Dear colleague,

The largest pulsed current that your line can carry for a prescribed life is fixed by two conditions that must hold at one and the same metal temperature: the life law and the heat balance. I derive from them a single equation for that temperature, show when it has a solution and that the solution is unique, and convert the solution into a limit on the peak current density.

## Premises

I use absolute temperatures and write $k$ for the Boltzmann constant. The results hold under the following six premises.

1. **Line.** The line is straight and uniform, with cross-section $A$. The current density $j$ and the metal temperature $T$ are uniform over the cross-section and along the line, so no heat flows lengthwise. I write $\theta=T-T_0$ for the rise above a heat sink held at $T_0$.

2. **Current.** The pulses are rectangular and of one polarity. In each period $t_p$ the current density equals $j_{\rm peak}$ for a time $rt_p$ and is zero for the rest. The duty $r$ lies in $0<r\le1$.

3. **Resistivity.** It is linear in temperature, $\rho(T)=\rho_0(1+\beta\theta)$, with $\rho_0$ the value at $T_0$ and $\beta\ge0$.

4. **Heat flow.** The metal has a constant heat capacity $C$ per unit length. The dielectric is a homogeneous medium that conducts heat with a constant conductivity $\kappa$ and stores none. The heat lost per unit length and time is then proportional to $\theta$, and I write it as $\theta/R_{\rm th}$. Thus $R_{\rm th}$ is thermal resistance times length, in K m/W.

5. **Fast pulses.** The period is short compared with the thermal time $\tau=CR_{\rm th}$. The current limit is derived in the limit $\epsilon=t_p/\tau\to0$.

6. **Life.** At constant metal temperature the electromigration life obeys Black's law in the time-averaged current density $j_{\rm avg}$,

$$t_f=B\,j_{\rm avg}^{-2}\exp\!\left(\frac{Q}{kT}\right),\tag{1}$$

where the activation energy $Q>0$ and the factor $B$ are independent of temperature and waveform.

The design limit $j_0$ is defined as the direct current density that gives the required life $t_0$ when the metal itself is held at $T_0$:

$$t_0=B\,j_0^{-2}\exp\!\left(\frac{Q}{kT_0}\right).\tag{2}$$

## Two averages of the current

The life law contains the mean of $j$, and the Joule power contains its square. Integrating over one period of the waveform gives

$$j_{\rm avg}=\frac1{t_p}\int_0^{t_p}j\,dt=r\,j_{\rm peak},\qquad j_{\rm rms}^2=\frac1{t_p}\int_0^{t_p}j^2\,dt=r\,j_{\rm peak}^2 .$$

Eliminating the peak value, we have

$$j_{\rm rms}^2=\frac{j_{\rm avg}^2}{r}.\tag{3}$$

If you shorten the pulses while keeping the mean current fixed, the mean square therefore grows as $1/r$.

## The thermal resistance

The geometry enters the heat balance through $A$ and $R_{\rm th}$. To have a definite $R_{\rm th}$, take a round line of radius $a$ whose axis lies at height $h>a$ above a plane sink. The dielectric fills the half-space $y>0$ around the line, and $x$ is the coordinate along the sink, across the line.

By premise 4 the temperature rise $\vartheta(x,y)$ in the dielectric obeys Laplace's equation. It must vanish on the plane and at infinity, and equal $\theta$ on the metal surface. Place a line source of power $P$ per unit length at height $d=\sqrt{h^2-a^2}$, inside the metal, and an opposite source at $-d$. Their field is

$$\vartheta=\frac{P}{4\pi\kappa}\ln\frac{x^2+(y+d)^2}{x^2+(y-d)^2}.$$

It is harmonic in the dielectric and vanishes at $y=0$ and at infinity. The heat flux into the plane is $\kappa\,\partial\vartheta/\partial y=Pd/[\pi(x^2+d^2)]$, whose integral over $x$ is $P$.

On the metal surface $x^2+(y-h)^2=a^2$, which is the same as $x^2+y^2+d^2=2hy$. The argument of the logarithm there becomes $(2hy+2dy)/(2hy-2dy)=(h+d)/(h-d)$, a constant, so the surface is an isotherm as required. Since $(h+d)(h-d)=a^2$, this constant equals $[(h+d)/a]^2$, and its logarithm is $2\operatorname{arcosh}(h/a)$. Dividing the surface rise by $P$ gives

$$R_{\rm th}=\frac{\operatorname{arcosh}(h/a)}{2\pi\kappa},\qquad A=\pi a^2.\tag{4}$$

## The heat balance under pulses

A unit length of line has electrical resistance $\rho/A$ and carries the current $jA$, so it dissipates $j^2\rho A$. Conservation of energy reads

$$C\frac{d\theta}{dt}=j^2\rho_0(1+\beta\theta)A-\frac{\theta}{R_{\rm th}}.$$

Multiply by $R_{\rm th}$ and introduce the temperature $p=j_{\rm peak}^2\rho_0AR_{\rm th}$. During a pulse the equation becomes

$$\tau\frac{d\theta}{dt}=p-(1-\beta p)\,\theta,$$

and between pulses it becomes $\tau\,d\theta/dt=-\theta$. A pulse that starts at $t=0$ from the rise $\theta_s$ thus produces

$$\theta(t)=\theta_s\,e^{-(1-\beta p)t/\tau}+\frac{p}{1-\beta p}\left[1-e^{-(1-\beta p)t/\tau}\right],$$

with the case $\beta p=1$ understood as a limit.

Define $\mu=(1-\beta p)r\epsilon$ and $\nu=(1-r)\epsilon$, and let $\theta_n\ge0$ be the rise at the end of the $n$th pulse. The following pause multiplies it by $e^{-\nu}$, and the next pulse then gives

$$\theta_{n+1}=e^{-(\mu+\nu)}\,\theta_n+\frac{p\,(1-e^{-\mu})}{1-\beta p},\qquad \mu+\nu=(1-r\beta p)\,\epsilon .$$

The added term is positive for either sign of $1-\beta p$, because $\mu$ has that same sign. The sequence therefore converges if the factor multiplying $\theta_n$ is less than one, that is, if

$$r\beta p<1,\tag{5}$$

and otherwise grows without bound, which is thermal runaway. Under condition (5) the fixed point describes a periodic state in which the rise moves between

$$\theta_{\max}=\frac{p\,(1-e^{-\mu})}{(1-\beta p)\left(1-e^{-(\mu+\nu)}\right)}\quad\text{and}\quad\theta_{\min}=e^{-\nu}\,\theta_{\max}.\tag{6}$$

Since $1-e^{-\nu}\le\nu$, the ripple $\theta_{\max}-\theta_{\min}$ is at most $(1-r)\epsilon\,\theta_{\max}$.

Now apply premise 5. As $\epsilon\to0$ the ratio $(1-e^{-\mu})/(1-e^{-(\mu+\nu)})$ tends to $\mu/(\mu+\nu)$, and the ripple vanishes. The metal takes the constant rise

$$\theta=\frac{rp}{1-r\beta p},\tag{7}$$

so the constant temperature required by Eq. (1) is established. Rearranged, Eq. (7) says $\theta=rp\,(1+\beta\theta)$. Inserting the definition of $p$ and $rj_{\rm peak}^2=j_{\rm rms}^2$ yields the heat balance

$$T-T_0=j_{\rm rms}^2\,\rho(T)\,A\,R_{\rm th}.\tag{8}$$

## The self-consistent equation

Dividing Eq. (1) by Eq. (2) removes the factor $B$:

$$\frac{t_f}{t_0}=\frac{j_0^2}{j_{\rm avg}^2}\exp\!\left[\frac Qk\left(\frac1T-\frac1{T_0}\right)\right].\tag{9}$$

The line just reaches the required life when this ratio is one, which demands

$$j_{\rm avg}^2=j_0^2\exp\!\left[\frac Qk\left(\frac1T-\frac1{T_0}\right)\right].\tag{10}$$

For $T>T_0$ the exponent is negative, so the allowed mean current density lies below $j_0$. Equation (3) converts this allowed mean into a mean square, and Eq. (8) converts the mean square into a temperature rise. The temperature that comes out must be the one that went in, and so

$$\boxed{\;T-T_0=\frac{j_0^2}{r}\,\rho(T)\,A\,R_{\rm th}\exp\!\left[\frac Qk\left(\frac1T-\frac1{T_0}\right)\right]\;}\tag{11}$$

The operating current has dropped out, leaving $T$ as the single unknown. Once you have $T$, Eq. (8) gives $j_{\rm rms}^2$, and division by $r$ gives the limit on the peak:

$$\boxed{\;j_{\rm peak}^2=\frac{T-T_0}{r\,\rho(T)\,A\,R_{\rm th}}\;}\tag{12}$$

Taking the square root of Eq. (10) and using $j_{\rm avg}=rj_{\rm peak}$ gives a second form of the same limit,

$$j_{\rm peak}=\frac{j_0}{r}\exp\!\left[\frac{Q}{2k}\left(\frac1T-\frac1{T_0}\right)\right].\tag{13}$$

Here $j_0/r$ is the limit that you would obtain with the metal held at $T_0$, and the exponential is the factor by which self-heating lowers it.

## Existence, uniqueness and stability

Collect the line and waveform parameters into the temperature

$$\Theta=\frac{j_0^2\,\rho_0\,A\,R_{\rm th}}{r}.$$

Equation (11) then takes the form $G(\theta)=\Theta$, with

$$G(\theta)=\frac{\theta}{1+\beta\theta}\exp\!\left[\frac Qk\left(\frac1{T_0}-\frac1{T_0+\theta}\right)\right].\tag{14}$$

For $\theta>0$ both factors are positive and strictly increasing: the first has the derivative $(1+\beta\theta)^{-2}$, and the exponent of the second has the derivative $Q/(kT^2)$. Hence $G$ rises continuously and strictly from $G(0)=0$. As $\theta\to\infty$ it approaches $e^{Q/kT_0}/\beta$, or grows without bound if $\beta=0$. A root therefore exists if and only if

$$\beta\,\Theta<e^{Q/kT_0},\tag{15}$$

and it is then unique. Because $G$ is monotonic, you can find the root by bisection.

To see that the root marks the largest permitted current, consider any peak current that satisfies condition (5), with its rise $\theta$ from Eq. (7). Equations (3) and (8) give $j_{\rm avg}^2=r\theta/[\rho(T)AR_{\rm th}]$. Substituting this into Eq. (9), we find

$$\frac{t_f}{t_0}=\frac{\Theta}{G(\theta)}.$$

By Eq. (7) the rise increases with $j_{\rm peak}$, and $G$ increases with the rise, so the life falls strictly as the current grows. Every peak current below the value (12) gives a life longer than $t_0$, and every one above it gives a shorter life or runaway.

The limiting state is itself thermally stable. Equation (7) can be written as $r\beta p=\beta\theta/(1+\beta\theta)$, which is less than one at any finite root, so condition (5) is met. If instead inequality (15) is violated, then $G<\Theta$ at every finite rise. In that case every stable state outlives $t_0$, and condition (5) sets the current limit.

## Bounds in closed form

Define $\theta_*=kT_0^2/Q$. The exponent in Eq. (11) equals $-(\theta/\theta_*)(T_0/T)$, which is at least $-\theta/\theta_*$ because $T\ge T_0$. Since also $\rho(T)\ge\rho_0$, the root obeys $\theta\ge\Theta\,e^{-\theta/\theta_*}$, or

$$\frac{\theta}{\theta_*}\,e^{\theta/\theta_*}\ge\frac{\Theta}{\theta_*}.$$

The principal branch $W$ of the Lambert function is the increasing inverse of $ze^z$ for $z\ge0$. Applying it to both sides gives

$$\theta\ge\theta_W=\theta_*\,W(\Theta/\theta_*).\tag{16}$$

The right side of Eq. (12) increases with $T$, whereas that of Eq. (13) decreases. Evaluated at $T_0+\theta_W$, Eq. (12) thus gives a lower bound on the peak limit and Eq. (13) gives an upper bound.

## How the limit responds to the parameters

Hold $Q$, $T_0$, $\rho_0$ and $\beta$ fixed. The logarithmic derivative of Eq. (14) is

$$\frac{d\ln G}{d\theta}=\frac{1}{\theta(1+\beta\theta)}+\frac{Q}{kT^2}=\frac{1+u}{\theta(1+\beta\theta)},\qquad u=\frac{Q\,\theta\,(1+\beta\theta)}{kT^2}.$$

As $G=\Theta$ at the root, a change of $\Theta$ moves the root by $d\theta=\theta(1+\beta\theta)\,d\ln\Theta/(1+u)$. Differentiating the logarithm of Eq. (13) and inserting this shift gives

$$d\ln j_{\rm peak}=d\ln j_0-d\ln r-\frac w2\,d\ln\Theta,\qquad w=\frac{u}{1+u}.$$

The definition of $\Theta$ supplies $d\ln\Theta=2\,d\ln j_0+d\ln(AR_{\rm th})-d\ln r$, and therefore

$$d\ln j_{\rm peak}=(1-w)\,d\ln j_0-\left(1-\frac w2\right)d\ln r-\frac w2\,d\ln(AR_{\rm th}).\tag{17}$$

Since $0<w<1$, three consequences follow.

- On logarithmic axes your curve of peak limit against duty has a slope between $-1$ and $-1/2$. The slope tends to $-1$ as $\Theta\to0$, where the rise and $w$ vanish.
- A higher design limit $j_0$ raises the peak limit less than proportionally, with the local exponent $1-w$.
- At fixed geometry $R_{\rm th}\propto1/\kappa$ by Eq. (4), so the peak limit varies with the conductivity of the dielectric with the local exponent $w/2$.

## Numerical illustration

Take a model of a copper line embedded in a porous low-$k$ dielectric, with the pores represented through the effective conductivity $\kappa$. Every entry in the following table is an assumed parameter, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Radius $a$ | 100 nm |
| Height $h$ of the axis above the sink | 1000 nm |
| Conductivity $\kappa$ of the dielectric | 0.2 W/(m K) |
| Resistivity $\rho_0$ | 3.0 × 10⁻⁸ Ω m |
| Temperature coefficient $\beta$ | 0.003 K⁻¹ |
| Heat capacity per volume, $C/A$ | 3.5 × 10⁶ J/(m³ K) |
| Activation energy $Q$ | 0.9 eV |
| Design limit $j_0$ | 2.0 × 10⁶ A/cm² |

Let the sink be at $T_0$ = 378 K, and let the pulses have a period of 2 ns and a duty $r$ = 0.01. Equation (4) gives $R_{\rm th}$ = 2.38 K m/W. The thermal time is then 262 ns, so that $\epsilon$ = 0.0076. The two temperature scales are $\Theta$ = 89.8 K and $\theta_*$ = 13.7 K, and inequality (15) is satisfied.

Equation (16) shows that the rise is at least 20.3 K, which places the peak limit between 9.24 × 10⁷ and 9.88 × 10⁷ A/cm². Solving Eq. (11) gives a rise of 21.5 K, or $T$ = 399.5 K. Equation (12) then yields

**$j_{\rm peak}$ = 9.49 × 10⁷ A/cm²,**

which is 0.475 times the value $j_0/r$ = 2.00 × 10⁸ A/cm². At this current the periodic state (6) has a ripple of 0.16 K, and its extremes enclose the constant rise just found.

At this operating point $w$ = 0.60. By Eq. (17) the local exponents of the peak limit are −0.70 in the duty, 0.40 in the design limit and 0.30 in the conductivity of the dielectric. Solving Eqs. (11) and (12) for the same line at several duties gives:

| Duty $r$ | $T-T_0$ (K) | $j_0/r$ (A/cm²) | $j_{\rm peak}$ (A/cm²) | $rj_{\rm peak}/j_0$ |
|---|---|---|---|---|
| 1 | 0.846 | 2.00 × 10⁶ | 1.94 × 10⁶ | 0.970 |
| 0.1 | 5.95 | 2.00 × 10⁷ | 1.61 × 10⁷ | 0.807 |
| 0.01 | 21.5 | 2.00 × 10⁸ | 9.49 × 10⁷ | 0.475 |
| 0.001 | 47.3 | 2.00 × 10⁹ | 4.30 × 10⁸ | 0.215 |

If you drove the model line at $j_0/r$ instead, you would have $rp=\Theta$. At the duty 0.001 this makes $r\beta p$ = 2.69, which violates condition (5), and the temperature runs away. At the duty 0.01 the line stays stable, but Eq. (7) gives a rise of 123 K, and Eq. (9) gives a life of 0.0011 times the required one.

The duty $r$ is varied in the figure, which compares the peak limit (12) with $j_0/r$ and with the runaway threshold $r\beta p=1$ for the same line, at $T_0$ = 378 K and $j_0$ = 2.0 × 10⁶ A/cm². Near $r=1$ the limit follows $j_0/r$, but as the duty falls, self-heating pulls it below that line and its slope on the logarithmic axes flattens from nearly $-1$ toward $-1/2$. The value $j_0/r$ exceeds the runaway threshold at duties below 0.0027, whereas the self-consistent limit stays under the threshold throughout.

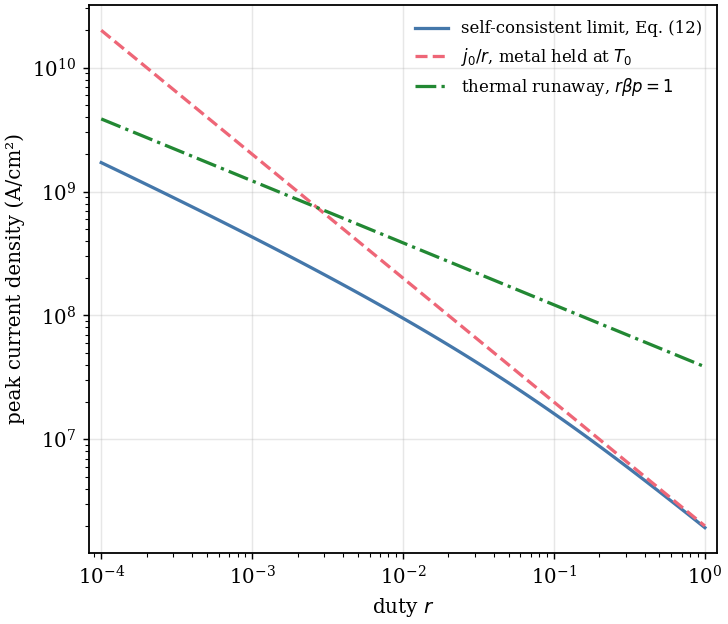

